# DLCZ photon–spin correlations: limits and scaling

A write pulse on a cold Cs ensemble creates Stokes photons and spin excitations in pairs. A read pulse later converts the spin excitations into anti-Stokes photons. Four dimensionless numbers control the correlations here: the pair parameter $p$, the herald efficiency $\eta$, the scaled background $\beta$ and the scaled storage time $t/\tau$.

**Premises.** There is one Stokes mode $a$ and one spin-wave mode $s$, both initially empty. Excitations are few compared with the atom number, so $s$ is bosonic. Retrieval is linear, with independent loss for each excitation. Background is absent until it is introduced below.

## The write pulse: one group, $r=\kappa t_w$

With the phase of $s$ chosen suitably, the interaction is $H=i\hbar\kappa(a^\dagger s^\dagger-as)$. The coupling rate $\kappa$ and the pulse length $t_w$ form the single group $r=\kappa t_w$. Writing the state as $\sum_n c_n|n,n\rangle$ gives

$$\frac{dc_n}{dr}=n\,c_{n-1}-(n+1)\,c_{n+1},\qquad c_n=\frac{\tanh^n r}{\cosh r}.$$

Substitution confirms the solution. With $p=\tanh^2 r$,

$$|\psi\rangle=\sqrt{1-p}\,\sum_n p^{n/2}|n,n\rangle,\qquad \bar n=\frac{p}{1-p}=\sinh^2 r .$$

- **Weak pulse, $r\ll1$:** $p\simeq r^2-\tfrac23r^4$ and $\bar n\simeq r^2+\tfrac13r^4$.
- **Strong pulse, $r\gg1$:** $1-p\simeq4e^{-2r}(1-2e^{-2r})$.
- **Crossover:** $\bar n=1$ at $p=1/2$, which means $r=\operatorname{arsinh}1=$ 0.881.

## Pair correlations against $p$

The distribution $(1-p)p^n$ has $\langle n(n-1)\rangle=2\bar n^2$ and $\langle n^2\rangle=2\bar n^2+\bar n$. Linear loss multiplies numerator and denominator of each normalised correlation by the same factor, so

$$g_{sa}=\frac{\langle n^2\rangle}{\bar n^2}=1+\frac1p,\qquad g_{ss}=g_{aa}=2,$$

$$\mathcal R=\frac{g_{sa}^2}{g_{ss}g_{aa}}=\frac14\left(1+\frac1p\right)^2 .$$

Classical fields obey the Cauchy–Schwarz bound $\mathcal R\le1$. The pair state violates it for $0<p<1$.

- **Small $p$:** $\mathcal R=\dfrac1{4p^2}+\dfrac1{2p}+\dfrac14$. The first term is the leading one.
- **$p\to1$:** with $\delta=1-p$, $\mathcal R\simeq1+\delta$. The violation closes linearly in $\delta$.
- **Crossover:** at $\bar n=1$, $g_{sa}=3$ and $\mathcal R=9/4$.

## Heralded $g^{(2)}$ against $p$ and $\eta$

Let the Stokes detector click without resolving photon number. It clicks on $n$ photons with probability $1-(1-\eta)^n$. Set $q=(1-\eta)p$. The click probability $P$ and the click-weighted factorial moments $F_1$, $F_2$ of the spin number are

$$P=\frac{p-q}{1-q},\qquad F_1=\frac{(p-q)(1-pq)}{(1-p)(1-q)^2},$$

$$F_2=\frac{2(p-q)(p+q-3pq+p^2q^2)}{(1-p)^2(1-q)^3}.$$

The conditional moments are $F_1/P$ and $F_2/P$, so $g_h=PF_2/F_1^2$. Since $p+q-3pq+p^2q^2=(1-pq)^2-(1-p)(1-q)$,

$$g_h=2\left[1-\frac{(1-p)(1-q)}{(1-pq)^2}\right].$$

**Small $p$:**
$$g_h\simeq2(2-\eta)\,p-6(1-\eta)\,p^2 .$$
An inefficient herald gives $4p$ to leading order, and a perfectly efficient one gives $2p$. The factor of two arises because a weak detector clicks twice as often on a double pair as on a single pair.

**Limits in $\eta$:** for $\eta\to0$, $g_h=2-2/(1+p)^2$. For $\eta=1$, $g_h=2p$. The value $g_h=1/2$ is reached at $p=2/\sqrt3-1=$ 0.155 in the first case and at $p=1/4$ in the second.

**The corner $p\to1$, $\eta\to0$:** the two limits do not commute. With $\rho=\eta/(1-p)$ held fixed,
$$g_h\to2-\frac{2(1+\rho)}{(2+\rho)^2}.$$
This runs from $3/2$ at $\rho\to0$ to $2$ at $\rho\to\infty$. The midpoint $7/4$ lies at $\rho=2+2\sqrt2=$ 4.83.

## Background sets a lower edge

Now add independent Poissonian counts of mean $b$ to each detected field, and count photons linearly with efficiency $\eta_d$. Let $\beta=b/\eta_d$ be equal for both fields at zero delay. Averaging $(n+\beta)^2$ over the pair distribution gives

$$g_{sa}-1=\frac{\bar n(1+\bar n)}{(\bar n+\beta)^2}.$$

- **$\bar n\ll\beta$, with $\bar n\ll1$:** $g_{sa}-1\simeq\dfrac{\bar n}{\beta^2}\left(1+\bar n-\dfrac{2\bar n}{\beta}\right)$. Accidental counts dominate the denominator.
- **$\bar n\gg\beta$:** $g_{sa}-1\simeq\left(1+\dfrac1{\bar n}\right)\left(1-\dfrac{2\beta}{\bar n}\right)$. The pair-state result returns.
- **Crossover:** setting the derivative to zero gives, for $0<\beta<1/2$,

$$\bar n_{\rm opt}=\frac{\beta}{1-2\beta},\qquad (g_{sa}-1)_{\max}=\frac1{4\beta(1-\beta)} .$$

For $\beta\ge1/2$ there is no maximum at finite $\bar n$.

The crossover between the two background limits is plotted here as $g_{sa}-1$ against $\bar n$ at zero delay, for an assumed $\beta=$ 0.001, together with the leading form of each limit. The full result follows $\bar n/\beta^2$ on the left and $1+1/\bar n$ on the right. Between them it peaks at $\bar n_{\rm opt}=$ 0.00100, where it reaches only 250, well below both leading forms.

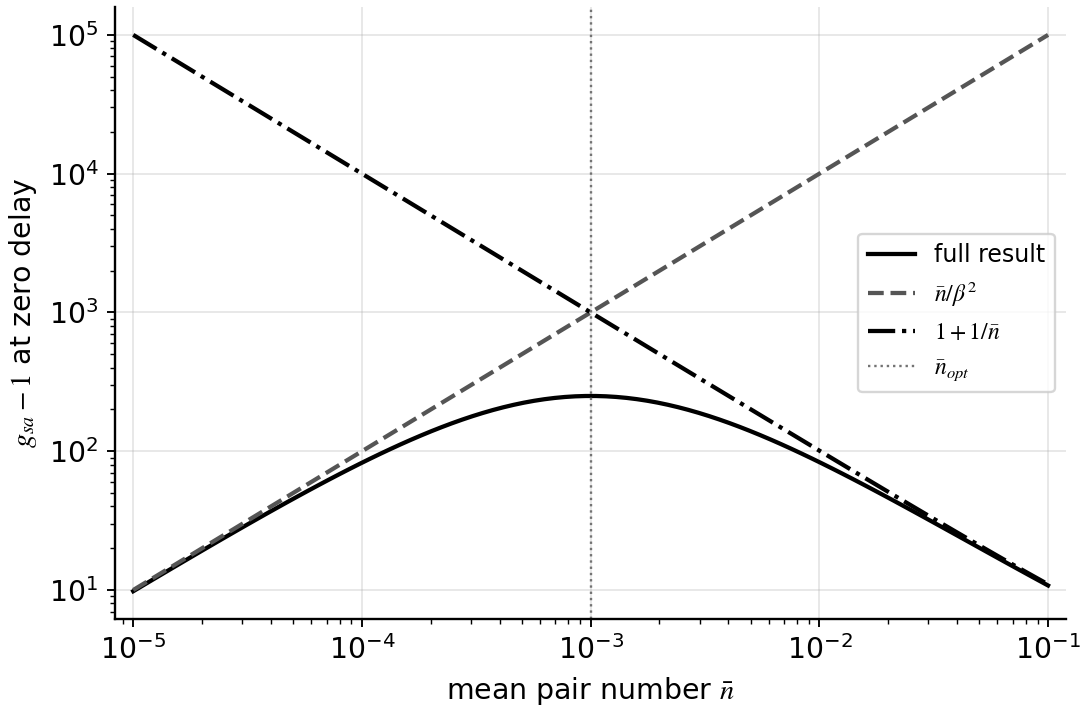

The auto-correlations become $1+\bar n^2/(\bar n+\beta)^2$. Hence $\mathcal R\simeq1+2\bar n/\beta^2$ as $\bar n\to0$ at fixed $\beta$. The violation survives, but its margin vanishes linearly.

## Storage time in the trap

Switch the trap off and let the atoms fly freely with a Maxwell velocity distribution. The spin wave has wavevector $\Delta k=2k\sin(\theta/2)$, where $\theta$ is the angle between the write beam and the Stokes mode. Both are given the same wavenumber $k=2\pi/\lambda$. From $m$, $k_BT$, $\Delta k$ and $t$ there is one dimensionless group, $t/\tau$, with

$$\tau=\frac{1}{\Delta k}\sqrt{\frac{m}{k_BT}} .$$

An atom of velocity $v$ along $\Delta k$ acquires the phase error $\Delta k\,vt$. For many atoms the retrieved fraction is therefore

$$\left|\langle e^{i\Delta k\,vt}\rangle\right|^2=e^{-t^2/\tau^2}.$$

**Angle:** for small $\theta$, $\tau\simeq\dfrac{1}{k\theta}\sqrt{\dfrac{m}{k_BT}}\left(1+\dfrac{\theta^2}{24}\right)$. At $\theta=\pi$, $\tau$ has its minimum, $\dfrac1{2k}\sqrt{\dfrac m{k_BT}}$. The leading small-angle form meets this value at $\theta=2$ rad.

**Delay:** loss alone leaves $g_{sa}$ unchanged. With a background that does not depend on the delay, the anti-Stokes $\beta$ grows to $\beta e^{t^2/\tau^2}$:

$$g_{sa}(t)-1=\frac{\bar n(1+\bar n)}{(\bar n+\beta)(\bar n+\beta e^{t^2/\tau^2})}.$$

- **$t\ll\tau$:** the zero-delay value is multiplied by $1-\dfrac{\beta}{\bar n+\beta}\dfrac{t^2}{\tau^2}$.
- **Late times, $\beta e^{t^2/\tau^2}\gg\bar n$:** $g_{sa}-1\simeq\dfrac{\bar n(1+\bar n)}{\beta(\bar n+\beta)}e^{-t^2/\tau^2}\left(1-\dfrac{\bar n}{\beta}e^{-t^2/\tau^2}\right)$.
- **Crossover, for $\bar n>\beta$:** retrieved signal equals background at $t_c=\tau\sqrt{\ln(\bar n/\beta)}$.

## Numbers for a Cs magneto-optical trap

The chosen conditions are $p=$ 0.01, $T=$ 100 µK and $\theta=$ 0.05 rad, with atomic mass 132.905 amu. The model assumes $\lambda=$ 850 nm, $\eta=$ 0.3 and $\beta=$ 0.001. Results that use these assumed values belong to the model.

| Quantity | Value |
|---|---|
| Write parameter $r$ | 0.100 |
| Mean pair number $\bar n$ | 0.0101 |
| $g_{sa}$ without background | 101 |
| $\mathcal R$ without background | 2550 |
| $g_h$ without background, full formula | 0.0336 |
| $g_h$, leading term $2(2-\eta)p$ | 0.0340 |
| $g_{sa}$ with background, $t=0$ | 83.8 |
| $\bar n_{\rm opt}$ | 0.00100 |
| $g_{sa}$ at $\bar n_{\rm opt}$, $t=0$ | 251 |
| Dephasing time $\tau$ | 34.2 µs |
| $\tau$ for $\theta=\pi$ | 0.855 µs |
| Crossover delay $t_c$ | 52.0 µs |
| $g_{sa}$ at $t_c$ | 46.5 |

The chosen $\bar n$ lies above $\bar n_{\rm opt}$, so at zero delay a weaker write pulse raises $g_{sa}$ until $\bar n$ reaches $\bar n_{\rm opt}$. Below that point, further weakening lowers the zero-delay $g_{sa}$. At fixed angle, cooling by a factor of four doubles both $\tau$ and $t_c$.